# Why the expansion in the attraction has a limit

The Sommerfeld factor $S$ is the electron density at the positron, relative to a pair without attraction. Here it is evaluated analytically for a lone pair at relative speed $v$. Each power of $1/v$ is one more order in the attraction.

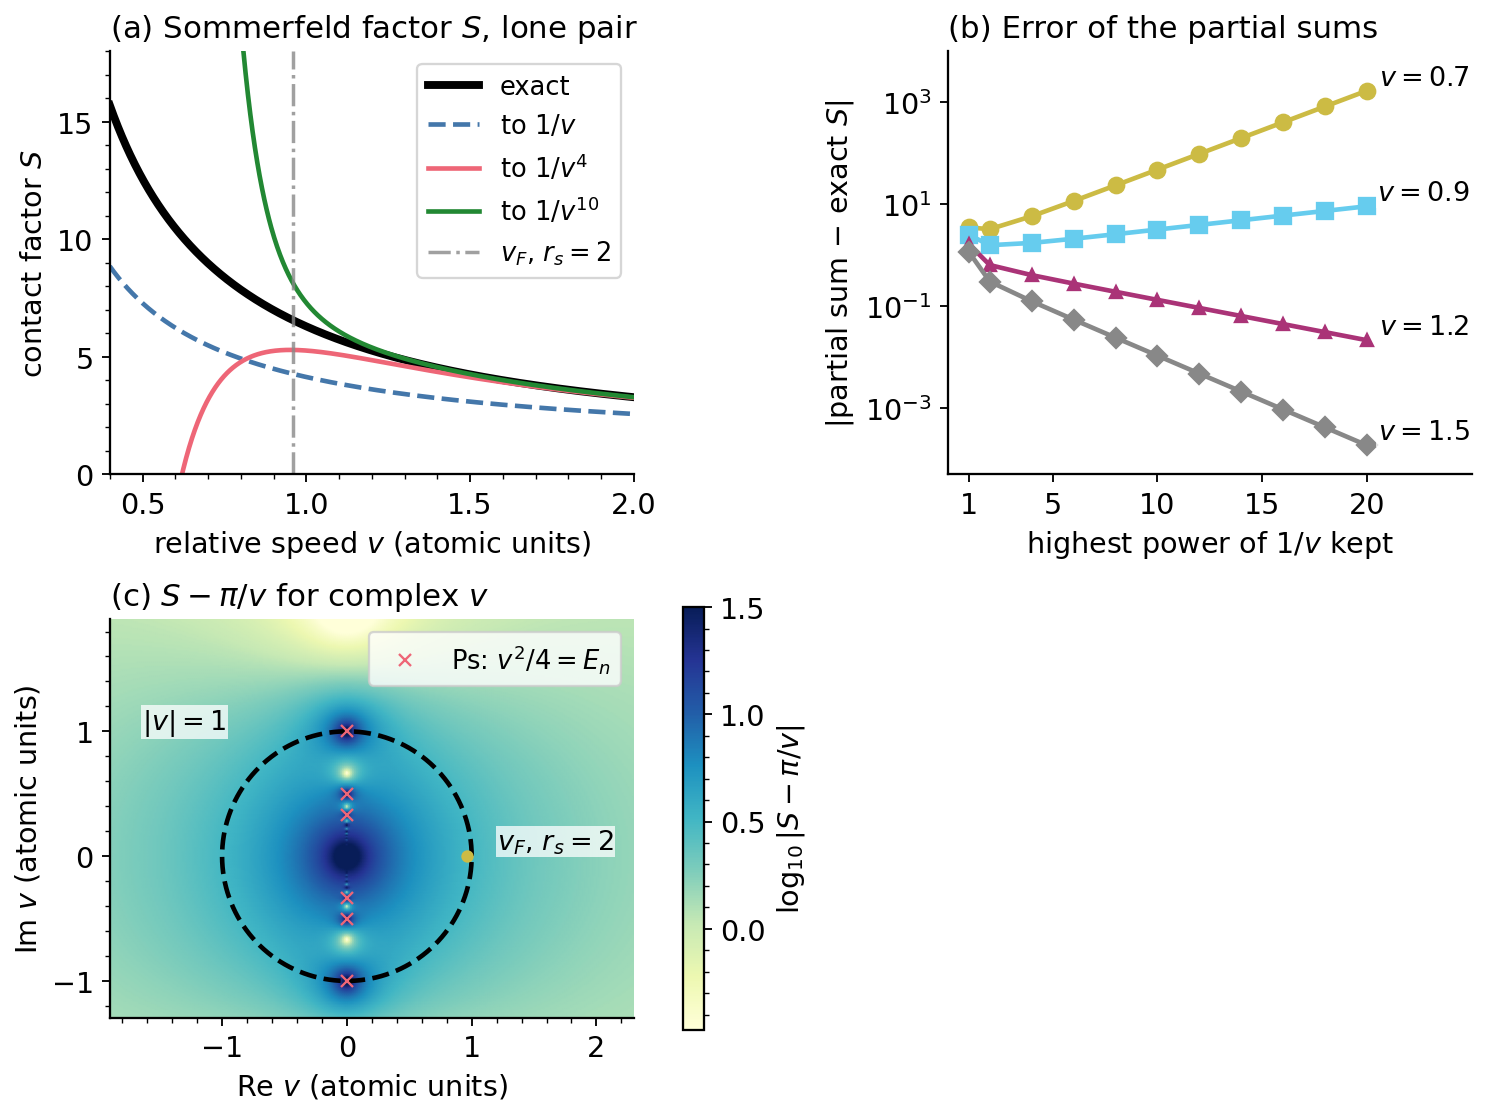

**Panel (a), left of the grey line.** The black curve is smooth, yet the salmon sum plunges below it and the green one shoots above. Successive terms beyond $1/v$ alternate in sign. That is the mark of a singularity at negative $v^2$, hence at negative energy.

**Panel (c), outermost crosses.** Read their height, square it with the factor $i$ included, and divide by four: the pair energy $v^2/4$ is that of the positronium ground state. $S$ has a pole there. A series in $1/v$ converges only outside the circle through its farthest pole, so the bound state sets the limit even for pairs that scatter freely.

**Panel (b), yellow line.** From power 10 to power 20 the error grows from about 50 to about 1700. Only even powers occur beyond $1/v$, so five terms were added, each multiplying the error by $34^{1/5}\approx2.0$. The ground-state pole predicts $1/v^2=1/0.7^2=2.04$. The excited states lie deeper inside the circle and hardly affect this late growth.

**Panel (c), mirror symmetry about the horizontal axis.** Making the force repulsive replaces $S(v)$ by $S(-v)$, which carries the set of poles onto itself. The repulsive series therefore fails at the same speed, although a repelling pair has no bound state.

**Panel (c), yellow dot.** This is the Fermi speed $v_F$ at density parameter $r_s=2$, roughly that of aluminium, relative to a positron at rest. Its side of the dashed circle decides whether more orders would help a lone pair at this speed. In the metal itself, screening and Pauli blocking alter the series, so this circle is not the metal's own limit.